# Half-voltage and third-voltage biasing of a cross-point array

## Premises and conventions

A cross-point array has $n$ word lines and $n$ bit lines, with $n\ge 2$, and one two-terminal cell at each of the $n^2$ crossings. The cell voltage $u$ is the potential of the word line minus the potential of the bit line. The cell current $I(u)$ is counted positive from word line to bit line. One cell is selected by holding its word line at $V>0$ and its bit line at $0$. The following premises apply unless a problem replaces one of them.

1. The lines have no resistance, and each is held at a fixed potential by an ideal voltage source.
2. The state is steady: no current charges the line capacitances, and no cell changes its stored state.
3. All cells have the same characteristic $I(u)$, which describes the whole cell between its two lines.
4. The characteristic is odd, $I(-u)=-I(u)$, and strictly increasing. Hence $I(0)=0$, and $I(u)>0$ for $u>0$.

The selected cell dissipates $P_{\mathrm{sel}}=V I(V)$. The **wasted power** is the power dissipated in the other $n^2-1$ cells. The subscripts h and t stand for half and third, and

$$I_{\mathrm h}=I(V/2),\qquad I_{\mathrm t}=I(V/3).$$

## Problem 1. The two bias schemes

All unselected word lines are held at a potential $a$, and all unselected bit lines at a potential $b$.

(a) Sort the unselected cells into groups of equal voltage and count them.

(b) Choose $a$ and $b$ so that the largest voltage magnitude on an unselected cell is as small as possible.

(c) Repeat (b) under the condition that the cells on neither selected line carry no current.

### Solution

**(a)** An unselected cell lies on the selected word line, on the selected bit line, or on neither. Subtracting the line potentials gives three groups.

| Group | Position | Number of cells | Cell voltage |
|---|---|---|---|
| A | on the selected word line | $n-1$ | $u_A=V-b$ |
| B | on the selected bit line | $n-1$ | $u_B=a$ |
| C | on neither selected line | $(n-1)^2$ | $u_C=a-b$ |

The numbers add up to $2(n-1)+(n-1)^2=n^2-1$.

**(b)** For every choice of $a$ and $b$ the three voltages satisfy

$$u_A+u_B-u_C=V.$$

If $u_{\max}$ is the largest of their magnitudes, the triangle inequality gives

$$V\le |u_A|+|u_B|+|u_C|\le 3u_{\max}.$$

Thus $u_{\max}\ge V/3$. Equality requires $u_A=u_B=-u_C=V/3$, which fixes

$$a=\frac V3,\qquad b=\frac{2}{3}\,V.$$

This choice is **third-voltage biasing**. Every unselected cell carries a voltage of magnitude $V/3$, and the voltage on group C is reversed.

**(c)** By premise 4, zero current in group C means $u_C=0$, so $a=b$. Then $u_A+u_B=V$, and the larger of the two is at least $V/2$. Equality requires

$$a=b=\frac V2.$$

This choice is **half-voltage biasing**. Groups A and B carry $V/2$, and group C carries no voltage.

## Problem 2. Wasted power

Find the wasted power of each scheme. Show that it is unchanged when the polarity of the selected cell is reversed by changing the sign of every line potential.

### Solution

A cell at voltage $u$ dissipates $uI(u)$. Since the characteristic is odd,

$$(-u)\,I(-u)=u\,I(u),$$

so the dissipation is fixed by the magnitude of the voltage.

Under half-voltage biasing, each of the $2(n-1)$ cells of groups A and B dissipates $(V/2)I_{\mathrm h}$, and group C dissipates nothing. Therefore

$$P_{\mathrm h}=2(n-1)\,\frac V2\,I_{\mathrm h}=(n-1)\,V I_{\mathrm h}. \tag{1}$$

Under third-voltage biasing, each cell of groups A and B dissipates $(V/3)I_{\mathrm t}$. Each cell of group C dissipates $(-V/3)\,I(-V/3)$, which is the same amount. Therefore

$$P_{\mathrm t}=\left[2(n-1)+(n-1)^2\right]\frac V3\,I_{\mathrm t}=\frac{n^2-1}{3}\,V I_{\mathrm t}. \tag{2}$$

Changing the sign of every line potential changes the sign of every cell voltage and leaves its magnitude as it was. Equations (1) and (2) thus hold for both write polarities.

## Problem 3. Currents and power of the sources

(a) Find the current that each source delivers to its line in the two schemes.

(b) Recover equations (1) and (2) from the net power of the sources.

### Solution

**(a)** A source current is counted positive when it flows from the source into the line. By Kirchhoff's current law, a word-line source delivers the sum of the cell currents on its line, and a bit-line source delivers minus that sum.

The selected word line feeds the selected cell and the $n-1$ cells of group A. The selected bit line collects the currents of the selected cell and of the $n-1$ cells of group B. An unselected word line meets one cell of group B and $n-1$ cells of group C. Under third-voltage biasing its source therefore delivers

$$I_{\mathrm t}-(n-1)I_{\mathrm t}=-(n-2)I_{\mathrm t}.$$

An unselected bit line meets one cell of group A and $n-1$ cells of group C, so its source delivers the opposite current. Under half-voltage biasing the terms of group C vanish.

| Line | Half-voltage biasing | Third-voltage biasing |
|---|---|---|
| selected word line | $I(V)+(n-1)I_{\mathrm h}$ | $I(V)+(n-1)I_{\mathrm t}$ |
| selected bit line | $-I(V)-(n-1)I_{\mathrm h}$ | $-I(V)-(n-1)I_{\mathrm t}$ |
| each unselected word line | $I_{\mathrm h}$ | $-(n-2)I_{\mathrm t}$ |
| each unselected bit line | $-I_{\mathrm h}$ | $(n-2)I_{\mathrm t}$ |

Since $I_{\mathrm t}<I_{\mathrm h}$, the selected lines carry less current under third-voltage biasing for every $n\ge2$.

**(b)** The net power is the sum of potential times delivered current over all sources, with absorbed power counted as negative. The selected bit line is at zero potential and contributes nothing.

Under half-voltage biasing, the unselected word and bit lines have the same potential and opposite currents, so their contributions cancel. The net power is

$$V\left[I(V)+(n-1)I_{\mathrm h}\right]=P_{\mathrm{sel}}+P_{\mathrm h}.$$

Under third-voltage biasing it is

$$V\left[I(V)+(n-1)I_{\mathrm t}\right]+(n-1)(n-2)I_{\mathrm t}\left(\frac{2}{3}\,V-\frac V3\right).$$

The terms in $I_{\mathrm t}$ combine to

$$(n-1)VI_{\mathrm t}\left(1+\frac{n-2}{3}\right)=\frac{n^2-1}{3}\,VI_{\mathrm t},$$

so the net power is $P_{\mathrm{sel}}+P_{\mathrm t}$. Both results agree with the sums over cells.

## Problem 4. The crossover

(a) Derive the condition under which third-voltage biasing wastes less power than half-voltage biasing.

(b) Find the largest array that satisfies it.

(c) Suppose instead that all power comes from one rail at potential $V$, and that lines of equal potential share one node. A node that delivers net current draws it from the rail through a dissipative regulator. A node that absorbs net current passes it to ground. The regulators draw no other current. Which condition results if the power drawn from the rail is compared?

### Solution

**(a)** Divide equation (2) by equation (1). The factor $n-1$ in $n^2-1=(n-1)(n+1)$ is positive and cancels:

$$\frac{P_{\mathrm t}}{P_{\mathrm h}}=\frac{n+1}{N_{\mathrm c}},\qquad N_{\mathrm c}=3\,\frac{I(V/2)}{I(V/3)}. \tag{3}$$

Hence $P_{\mathrm t}<P_{\mathrm h}$ is equivalent to

$$\boxed{\,n+1<3\,\frac{I(V/2)}{I(V/3)}\,} \tag{4}$$

The two schemes waste equal power at $n+1=N_{\mathrm c}$, and half-voltage biasing wastes less for larger $n$.

The ratio (3) is the product of two factors. Third-voltage biasing raises the number of conducting unselected cells from $2(n-1)$ to $n^2-1$, a factor of $(n+1)/2$. It multiplies the dissipation of each by $2I_{\mathrm t}/(3I_{\mathrm h})=2/N_{\mathrm c}$. The first factor grows with $n$, while the second is independent of $n$.

**(b)** The largest integer strictly below $N_{\mathrm c}$ is $\lceil N_{\mathrm c}\rceil-1$, where $\lceil x\rceil$ is the smallest integer not less than $x$. This is the largest allowed value of $n+1$, so

$$n_{\max}=\lceil N_{\mathrm c}\rceil-2. \tag{5}$$

Premise 4 gives $N_{\mathrm c}>3$ and thus $n_{\max}\ge2$. Because $N_{\mathrm c}$ is finite, every such cell has a crossover at a finite array size.

**(c)** Let $Q$ be the rail power in excess of $P_{\mathrm{sel}}$. Under half-voltage biasing, the currents of Problem 3 cancel at the node at $V/2$. The rail feeds the selected word line and nothing else, so $Q_{\mathrm h}=(n-1)VI_{\mathrm h}$.

Under third-voltage biasing, the rail also feeds the node at $\frac{2}{3}\,V$ with the current $(n-1)(n-2)I_{\mathrm t}$. The node at $V/3$ passes the same current to ground. Thus

$$Q_{\mathrm t}=V\left[(n-1)+(n-1)(n-2)\right]I_{\mathrm t}=VI_{\mathrm t}\,(n-1)^2.$$

The difference $Q_{\mathrm t}-P_{\mathrm t}=\tfrac23(n-1)(n-2)VI_{\mathrm t}$ is the loss in the two regulators, each of which drops $V/3$. The condition $Q_{\mathrm t}<Q_{\mathrm h}$ becomes

$$n-1<\frac{I(V/2)}{I(V/3)}. \tag{6}$$

Condition (4) compares the dissipation in the cells, and condition (6) compares that dissipation together with the loss in this supply.

## Problem 5. A power-law cell

Let the cell obey

$$I(u)=I_0\,\operatorname{sgn}(u)\left|\frac{u}{V_0}\right|^{p},\qquad p>0, \tag{7}$$

with positive constants $I_0$ and $V_0$.

(a) Find $N_{\mathrm c}$ and tabulate it for several exponents.

(b) Find the exponent above which third-voltage biasing wastes less power in an array of given size.

(c) Express both wasted powers as fractions of $P_{\mathrm{sel}}$.

### Solution

**(a)** The law (7) is odd and strictly increasing, so condition (4) applies. In the current ratio the constants and the voltage cancel:

$$\frac{I(V/2)}{I(V/3)}=\left(\frac{V/2}{V/3}\right)^p=\left(\frac32\right)^p.$$

Third-voltage biasing therefore wastes less power when

$$\boxed{\,n+1<N_{\mathrm c}=3\left(\frac32\right)^p\,} \tag{8}$$

The limit is independent of $I_0$, $V_0$ and $V$. Each unit added to $p$ multiplies it by $3/2$. Equations (8) and (5) give the following values, of which the first row is the ohmic cell.

| $p$ | $N_{\mathrm c}$ | $n_{\max}$ |
|---|---|---|
| 1 | 4.50 | 3 |
| 2 | 6.75 | 5 |
| 4 | 15.19 | 14 |
| 6 | 34.17 | 33 |
| 10 | 173.00 | 171 |

**(b)** Taking the logarithm of condition (8), with $\ln(3/2)>0$, gives

$$p>p^*=\frac{\ln\left[(n+1)/3\right]}{\ln(3/2)}. \tag{9}$$

Doubling $n+1$ raises the required exponent by $\ln2/\ln(3/2)$, which is 1.71.

**(c)** The power law gives $I_{\mathrm h}=I(V)/2^p$ and $I_{\mathrm t}=I(V)/3^p$. Equations (1) and (2) become

$$\frac{P_{\mathrm h}}{P_{\mathrm{sel}}}=\frac{n-1}{2^p},\qquad \frac{P_{\mathrm t}}{P_{\mathrm{sel}}}=\frac{n^2-1}{3^{p+1}}. \tag{10}$$

## Problem 6. A selector in series with a magnetic tunnel junction

(a) For a characteristic that is continuously differentiable at $u>0$, define the local exponent $\gamma(u)=d\ln I/d\ln u$. Show that $N_{\mathrm c}$ keeps the form of equation (8) with a suitable mean exponent.

(b) A cell consists of a selector obeying the law (7), with $p>1$, in series with a magnetic tunnel junction. The junction is modelled as a bias-independent resistance $R>0$. Show that the junction lowers $N_{\mathrm c}$.

(c) Replace premise 3 by letting each junction be either parallel, with resistance $R_{\mathrm P}$, or antiparallel, with resistance $R_{\mathrm{AP}}>R_{\mathrm P}$. Find a sufficient condition for third-voltage biasing to waste less power for every stored pattern.

### Solution

**(a)** Integrating the definition of $\gamma$ from $V/3$ to $V/2$ gives

$$\ln\frac{I_{\mathrm h}}{I_{\mathrm t}}=\int_{V/3}^{V/2}\gamma(u)\,\frac{du}{u}.$$

This interval has the length $\ln(3/2)$ in the variable $\ln u$. Hence

$$N_{\mathrm c}=3\left(\frac32\right)^{\bar p},\qquad \bar p=\frac{1}{\ln(3/2)}\int_{V/3}^{V/2}\gamma(u)\,\frac{du}{u}. \tag{11}$$

The exponent that decides the crossover is the mean logarithmic slope between $V/3$ and $V/2$. Condition (4) is equivalent to $\bar p>p^*$.

**(b)** Let $v>0$ be the voltage across the selector. Then

$$u=v+RI,\qquad I=I_0\left(\frac{v}{V_0}\right)^p. \tag{12}$$

With the odd continuation to negative $v$, both $u$ and $I$ are odd, strictly increasing functions of $v$. The whole cell therefore satisfies premise 4.

Since $dv/d\ln I=v/p$, we have $du/d\ln I=v/p+RI$. Let $f=RI/u$ be the fraction of the cell voltage that falls across the junction, so that $v=(1-f)u$. Then

$$\gamma=\frac{u}{v/p+RI}=\frac{p}{1+(p-1)f}. \tag{13}$$

For $0<f<1$ and $p>1$ this lies strictly between $1$ and $p$, and so does its mean $\bar p$. Equation (11) gives

$$\frac{9}{2}<N_{\mathrm c}<3\left(\frac32\right)^p.$$

The limit computed from the selector's exponent is thus an upper bound on the limit of the series cell.

**(c)** At positive current, the cell voltage $u=V_0(I/I_0)^{1/p}+RI$ increases with both $I$ and $R$. At fixed $u>0$ the larger resistance therefore passes the smaller current: $I_{\mathrm{AP}}(u)<I_{\mathrm P}(u)$.

By premise 1 the cell voltages do not depend on the stored pattern. The dissipation of each cell lies between its antiparallel and parallel values, and summing over cells gives, for every pattern,

$$P_{\mathrm h}\ge(n-1)\,V I_{\mathrm{AP}}(V/2),\qquad P_{\mathrm t}\le\frac{n^2-1}{3}\,V I_{\mathrm P}(V/3).$$

Dividing the second bound by the first yields

$$\frac{P_{\mathrm t}}{P_{\mathrm h}}\le\frac{n+1}{N_{\mathrm d}},\qquad N_{\mathrm d}=3\,\frac{I_{\mathrm{AP}}(V/2)}{I_{\mathrm P}(V/3)}. \tag{14}$$

The condition $n+1<N_{\mathrm d}$ is therefore sufficient, whatever data are stored.

## Problem 7. A tunnel selector in a 64 by 64 array

A model array with $n$ = 64 uses tunnel selectors that obey the law (7) with $p$ = 8. In parts (a) to (c), take this law as the characteristic of the whole cell.

(a) Decide which scheme wastes less power. Find the ratio of the wasted powers, the largest array for which the decision holds, and the exponent required at the given size.

(b) Evaluate the currents and powers at $V$ = 1.2 V, with the assumed parameters $V_0$ = 1 V and $I_0$ = 50 µA.

(c) Compare the two schemes for the single-rail supply of Problem 4(c).

(d) Put a junction in series with each selector, with assumed resistances $R_{\mathrm P}$ = 4 kΩ and $R_{\mathrm{AP}}$ = 8 kΩ, and keep the same $V$. Does the decision of part (a) hold for every stored pattern?

### Solution

**(a)** The current ratio $I_{\mathrm h}/I_{\mathrm t}=(3/2)^p$ is 25.63, so equation (8) gives $N_{\mathrm c}$ = 76.89. Since $n+1$ = 65 is smaller, **third-voltage biasing wastes less power**.

By equation (3), $P_{\mathrm t}/P_{\mathrm h}$ = 0.845, a saving of 15.5 percent. Third-voltage biasing makes 32.5 times as many unselected cells conduct, but divides the dissipation of each by 38.4.

Equation (5) gives $n_{\max}$ = 75. From $n$ = 76 upward, half-voltage biasing wastes less.

Equation (9) gives $p^*$ = 7.59. An exponent of 7 would lower $N_{\mathrm c}$ to 51.3 and reverse the decision at the given size.

**(b)** The selected cell of the model carries 215 µA and dissipates $P_{\mathrm{sel}}$ = 258 µW. Equations (1), (2), (7) and (10) give the entries below. The last row follows from Problem 3.

| Quantity | Half-voltage biasing | Third-voltage biasing |
|---|---|---|
| conducting unselected cells | 126 | 4095 |
| voltage magnitude on each (V) | 0.600 | 0.400 |
| current magnitude in each (nA) | 840 | 32.8 |
| wasted power (µW) | 63.5 | 53.7 |
| wasted power divided by $P_{\mathrm{sel}}$ | 0.246 | 0.208 |
| selected-line current in excess of $I(V)$ (µA) | 52.9 | 2.06 |

**(c)** Here $n-1$ = 63 exceeds the current ratio 25.63, so condition (6) is not met. The excess rail powers are $Q_{\mathrm h}$ = 63.5 µW and $Q_{\mathrm t}$ = 156 µW. With this supply, the regulator loss of 102 µW outweighs the 9.82 µW saved in the cells, and half-voltage biasing draws less from the rail.

Conditions (4) and (6) put the crossover at different array sizes, as the plot of $P_{\mathrm h}=Q_{\mathrm h}$, $P_{\mathrm t}$ and $Q_{\mathrm t}$ against $n$ shows for $p$ = 8, $V$ = 1.2 V and the $V_0$ and $I_0$ of part (b). Both third-voltage powers start lower but grow roughly as $n^2$, so $Q_{\mathrm t}$ crosses the nearly linear half-voltage curve at $n$ = 26.6 and $P_{\mathrm t}$ crosses it at $n=N_{\mathrm c}-1$ = 75.9. The array with $n$ = 64 lies between the two crossings, where third-voltage biasing wastes less in the cells but draws more from the rail.

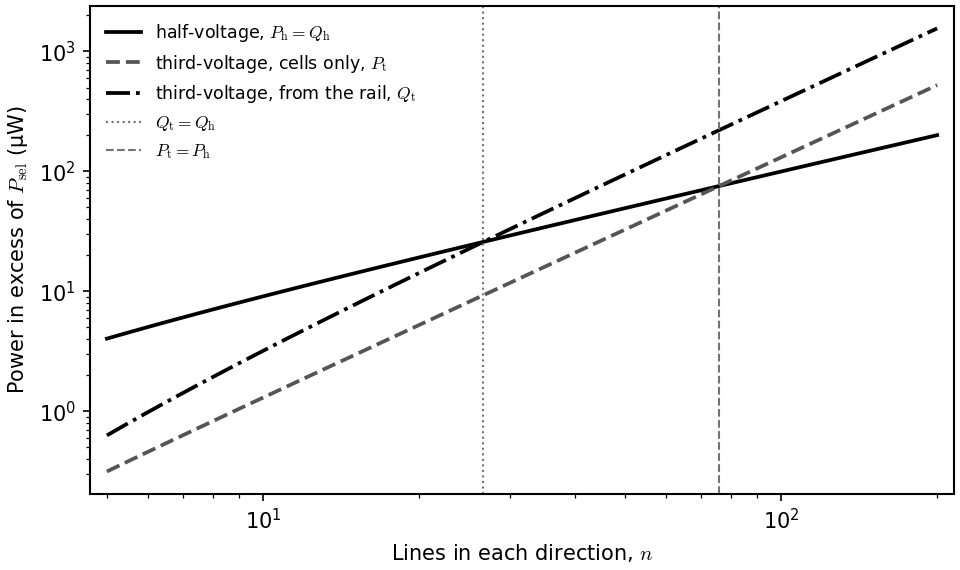

**(d)** With $x=v/V_0$, equation (12) becomes

$$x+\frac{RI_0}{V_0}\,x^p=\frac{u}{V_0},\qquad I=I_0x^p.$$

The left side of the first equation rises from zero without bound, so there is one positive root for each $u>0$. Solving at $u=V/2$ and $u=V/3$ gives the following values for arrays in which all junctions are in the same state.

| Quantity | All parallel | All antiparallel |
|---|---|---|
| $x$ at $V/2$ | 0.5968 | 0.5938 |
| $x$ at $V/3$ | 0.3999 | 0.3997 |
| $I(V/2)$ (nA) | 804.4 | 773.0 |
| $I(V/3)$ (nA) | 32.68 | 32.60 |
| $\bar p$ | 7.90 | 7.81 |
| $N_{\mathrm c}$ | 73.8 | 71.1 |

Both mean exponents lie below $p$, as equation (13) requires, and above $p^*$.

For an arbitrary pattern, half-voltage biasing wastes at least 58.4 µW and third-voltage biasing at most 53.5 µW. Equation (14) gives $N_{\mathrm d}$ = 71.0, which exceeds $n+1$ = 65, and bounds $P_{\mathrm t}/P_{\mathrm h}$ by 0.916.

In the 64 by 64 model array with $p$ = 8, third-voltage biasing therefore dissipates less power in the unselected cells than half-voltage biasing. The saving is 15.5 percent for the pure power-law cell, and at least 8.4 percent for every stored pattern with the assumed junctions in series.